Edge-ring voltage that compensates ring wear

PROBLEM

A silicon carbide ring surrounds the wafer in a chamber for high-aspect-ratio dielectric etching. When new, its top surface is level with the wafer surface. Ion bombardment wears it down, while the wafer surface stays at its original height. The ring has its own bias supply. Find the ring voltage that keeps the sheath edge at one height over wafer and ring, and find how long the supply can provide it.

Conventions

The sheath voltage V is the potential at the sheath edge minus the potential at the surface below it. It is positive, so a larger V means a more negative surface. The sheath thickness is the vertical distance from the surface up to the sheath edge. The wear depth d is the distance of the ring surface below the wafer surface.

Data

• Sheath voltage over the wafer: V_wafer = 3000 V
• Ion current density over wafer and ring: J = 5 mA/cm²
• Ions: Ar⁺, singly charged, mass M = 39.95 amu
• Present wear depth: d = 0.5 mm
• Permitted height difference of the sheath edge between ring and wafer: ±0.02 mm
• Largest sheath voltage that the ring supply can provide: V_max = 4000 V
• Wear rate of the new ring at V_ring = V_wafer: r₀ = 0.3 nm/s

Model

1. The voltages are constant in time, and the ring's top surface is at a single potential.
2. Ions cross the sheath without collisions. Their energy at the sheath edge is set to zero, and so is the electric field there.
3. The sheath contains no electrons.
4. Each sheath is treated as one-dimensional, with all quantities depending on height alone. The narrow transition at the wafer edge is not resolved.
5. For the lifetime, the wear rate at fixed ion current density is assumed to be proportional to the square root of the ion impact energy.

Questions

(a) How thick is the sheath over the wafer?
(b) Which ring voltage levels the sheath edge at the present wear?
(c) What height difference remains if the ring voltage is left at V_wafer, or is raised merely in proportion to the sheath thickness?
(d) Within which voltage window does the height difference stay within the permitted limits?
(e) The ion current density rises to 6 mA/cm² over both surfaces, with both voltages unchanged. What happens to the sheath edge?
(f) At what wear depth, and after how much etching time, does the ring supply reach its limit?

SOLUTION

(a) Sheath thickness over the wafer

Let z be the distance below the sheath edge, and let V(z) be the potential drop from the sheath edge to that depth. An ion that starts from rest has the speed u given by

½Mu² = eV, so u = √(2e/M) V^(1/2).

The ion current is the same at every depth. With ion density n, this means J = enu. Poisson's equation, written for the positive drop V, becomes

d²V/dz² = en/ε₀ = J/(ε₀u) = K V^(−1/2), with K = (J/ε₀)√(M/(2e)).

Multiply both sides by ½ dV/dz and integrate from the sheath edge, where V = 0 and dV/dz = 0:

¼(dV/dz)² = K V^(1/2), so dV/dz = 2√K V^(1/4).

Separate the variables and integrate again, with V > 0 for z > 0:

(4/3)V^(3/4) = 2√K z.

Squaring and inserting K gives the collisionless Child law:

J = (4/9) ε₀ √(2e/M) V^(3/2)/z².

At the wafer surface z = s and V = V_wafer. It is convenient to use the ion impact speed u_wafer = √(2e/M) V_wafer^(1/2), because the thickness then follows from

s² = (4/9) ε₀ V_wafer u_wafer/J.

The units are (F/m)·V·(m/s)/(A/m²). Since F·V = A·s, they reduce to m².

Now insert the numbers. The ion mass is M = 6.634 × 10⁻²⁶ kg and the elementary charge is e = 1.602 × 10⁻¹⁹ C, so

u_wafer = √(2e/M) V_wafer^(1/2) = 120 km/s.

With ε₀ = 8.854 × 10⁻¹² F/m and J = 50 A/m²,

s² = 28.4 mm², so s = 5.33 mm.

(b) Ring voltage for a level sheath edge

The ring surface lies d below the wafer surface. For the sheath edge to be at the same height over both, the sheath over the ring must be thicker by that distance:

s_ring = s + d.

The Child law holds over each surface, with the same J and the same M. Setting the two current densities equal gives

V_ring^(3/2)/(s + d)² = V_wafer^(3/2)/s².

Raise both sides to the power 2/3 and solve for the ratio:

V_ring/V_wafer = (1 + d/s)^(4/3).

For the present wear, d/s = 0.5 mm / 5.33 mm = 0.0938. The ratio is therefore 1.127, and

V_ring = 1.127 × 3000 V = 3381 V.

The ring surface must be 381 V more negative than the wafer surface.

As a check, put this voltage and the thickness s + d = 5.83 mm back into the Child law. The current density over the ring comes out as 5 mA/cm², which is the given value.

The potential profile shows why the formula works. For a given J and M, the Child law fixes one curve,

V(z) = V_wafer (z/s)^(4/3).

The wafer surface sits on this curve at z = s. The worn ring surface sits on the same curve at z = s + d, provided that its voltage is the V_ring just found. The two one-dimensional solutions then agree at every height between the sheath edge and the wafer plane. Within the model, the compensation therefore levels all the equipotentials above the wafer plane, together with the sheath edge.

(c) Height difference without full compensation

Let h be the height of the sheath edge over the ring minus its height over the wafer. Measured from the wafer surface, these heights are s_ring − d and s. Hence

h = s_ring − d − s.

For an arbitrary ring voltage, the Child law at fixed J gives s_ring = s(V_ring/V_wafer)^(3/4).

No compensation: V_ring = V_wafer gives s_ring = s and h = −d. The sheath edge over the ring has dropped by the full wear depth, which is 0.5 mm.

The sign of h sets the direction of the ion tilt. If h is negative, the sheath edge slopes downward from the wafer towards the ring. Take the equipotentials just beneath it to have the same slope. The electric force on an ion is perpendicular to them and points into the sheath, so it has a component towards the wafer centre. Ions near the wafer edge are deflected inward.

Proportional compensation: suppose that the voltage is raised in the same ratio as the thickness, V_ring = V_wafer(1 + d/s). If the ring sheath were s + d thick, its mean field V_ring/(s + d) would then equal the mean field V_wafer/s over the wafer. The ring voltage is 3281 V, and the remaining height difference is

h = s(1 + d/s)^(3/4) − s − d = −0.129 mm.

This is 25.8 % of the wear depth. For small d/s, the expansion (1 + d/s)^(3/4) ≈ 1 + (3/4)(d/s) gives h ≈ −d/4. The proportional rule thus leaves one quarter of a small wear depth uncorrected. The exponent 4/3 supplies the missing part, because the mean field must rise with the sheath thickness if the current density is to stay the same.

(d) Permitted voltage window

A height difference h corresponds to a ring sheath of thickness s + d + h. The ring voltage that produces it is

V_ring(h) = V_wafer[1 + (d + h)/s]^(4/3).

Insert the two limits of h:

• h = −0.02 mm: V_ring = 3365 V
• h = +0.02 mm: V_ring = 3396 V

Half the width of this window is 15.5 V.

The derivative of the compensation formula gives the same tolerance directly:

dV_ring/dd = (4/3) V_ring/(s + d) = 773 V/mm.

Multiplied by 0.02 mm, this is 15.5 V. The derivative also equals dV/dz at the ring surface, which is the magnitude of the electric field there. Each small step of wear therefore calls for a voltage step equal to the surface field times the depth removed.

An error in the measured wear depth enters just as simply. If the voltage is set for a depth d′ while the true depth is d, then s_ring = s + d′ and h = d′ − d. The height difference equals the measurement error. The permitted ±0.02 mm must therefore cover the error of the depth measurement as well as that of the voltage.

(e) Change of the ion current density

Let the current density change from J to J′ over both surfaces, at fixed voltages. By the Child law, both sheath thicknesses are multiplied by q = √(J/J′). The wafer sheath becomes qs and the ring sheath becomes q(s + d), so

h = q(s + d) − d − qs = −(1 − q)d.

For J′ = 6 mA/cm²,

q = √(5/6) = 0.913 and h = −0.0436 mm.

The sheath edge over the ring is now too low, by more than the permitted 0.02 mm. The voltage ratio that was right at the old current density is too small at the new one, because the same wear depth is a larger fraction of a thinner sheath.

The new wafer sheath thickness is s′ = qs = 4.87 mm. The compensation formula with s′ in place of s gives

V_ring = V_wafer(1 + d/s′)^(4/3) = 3418 V.

The ring supply must add 36.9 V to its previous setting. A compensation table of V_ring against d thus belongs to one pair of values of V_wafer and J, since these fix s for the given ion.

(f) Wear depth and etching time at the supply limit

Return to J = 5 mA/cm² and set V_ring = V_max in the compensation formula. Solving for the depth gives

d_max = s[(V_max/V_wafer)^(3/4) − 1] = 5.33 mm × [(4000/3000)^(3/4) − 1] = 1.28 mm.

The ring voltage V_ring is plotted below against the wear depth d, from the compensation formula and from the proportional rule of part (c), for Ar⁺ ions at V_wafer = 3000 V and J = 5 mA/cm². The proportional rule falls further below the required voltage as the ring wears. The compensation curve meets the supply limit of 4000 V at the wear depth d_max.

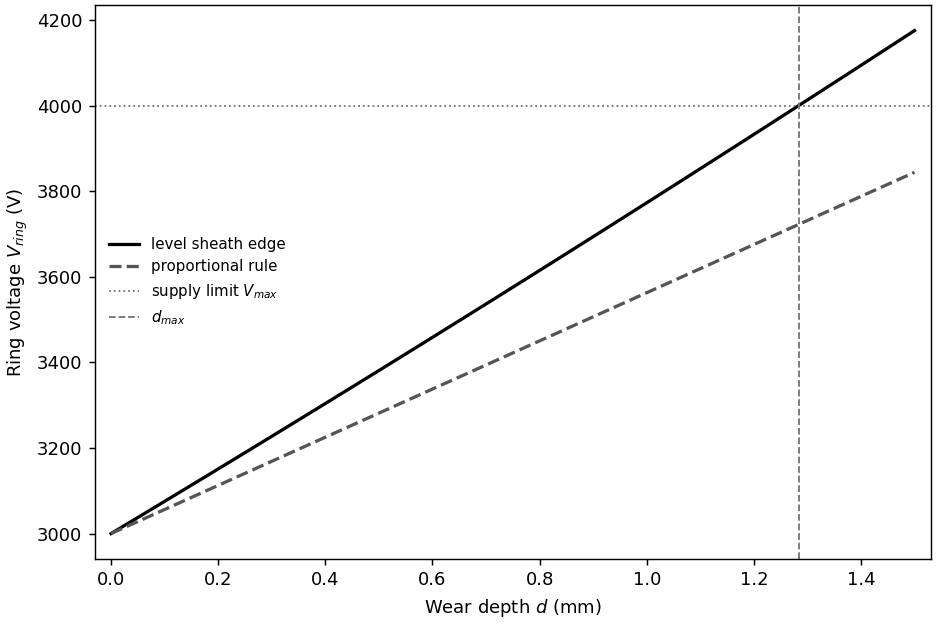

The time to reach this depth is shorter than d_max/r₀, because the compensation raises the ion energy at the ring. An ion strikes the ring with the energy eV_ring. The assumed square-root law gives the wear rate

dd/dt = r₀(V_ring/V_wafer)^(1/2) = r₀(1 + d/s)^(2/3),

where V_ring follows the compensation formula throughout. With y = 1 + d/s, this becomes s dy/dt = r₀y^(2/3). Integration from y = 1 at t = 0 gives

t(d) = 3(s/r₀)[(1 + d/s)^(1/3) − 1].

At the limit, (1 + d_max/s)^(1/3) = (V_max/V_wafer)^(1/4), so

t_max = 3(s/r₀)[(V_max/V_wafer)^(1/4) − 1].

The unit is m/(m/s) = s. The result is t_max = 3.98 × 10⁶ s, or 1100 h of etching.

At the constant rate r₀, the same depth would take d_max/r₀ = 1190 h. In this model, the higher ion energy shortens the time to the supply limit by 7.10 %.

The two formulas together give the voltage schedule:

Wear depth | Ring voltage | Etching time
0 | 3000 V | 0
0.25 mm | 3189 V | 228 h
0.5 mm | 3381 V | 449 h
0.75 mm | 3576 V | 664 h
1.0 mm | 3773 V | 873 h
1.28 mm | 4000 V | 1100 h

The voltage column rests on the Child law and on equal ion current densities. The time column rests in addition on the assumed wear law.

RESULTS

(a) s = 5.33 mm.
(b) V_ring = V_wafer(1 + d/s)^(4/3) = 3381 V.
(c) h = −0.5 mm without compensation, and h = −0.129 mm with the proportional rule.
(d) V_ring must lie between 3365 V and 3396 V.
(e) h = −0.0436 mm; a ring voltage of 3418 V restores the level.
(f) The supply reaches its limit at d_max = 1.28 mm, after 1100 h of etching.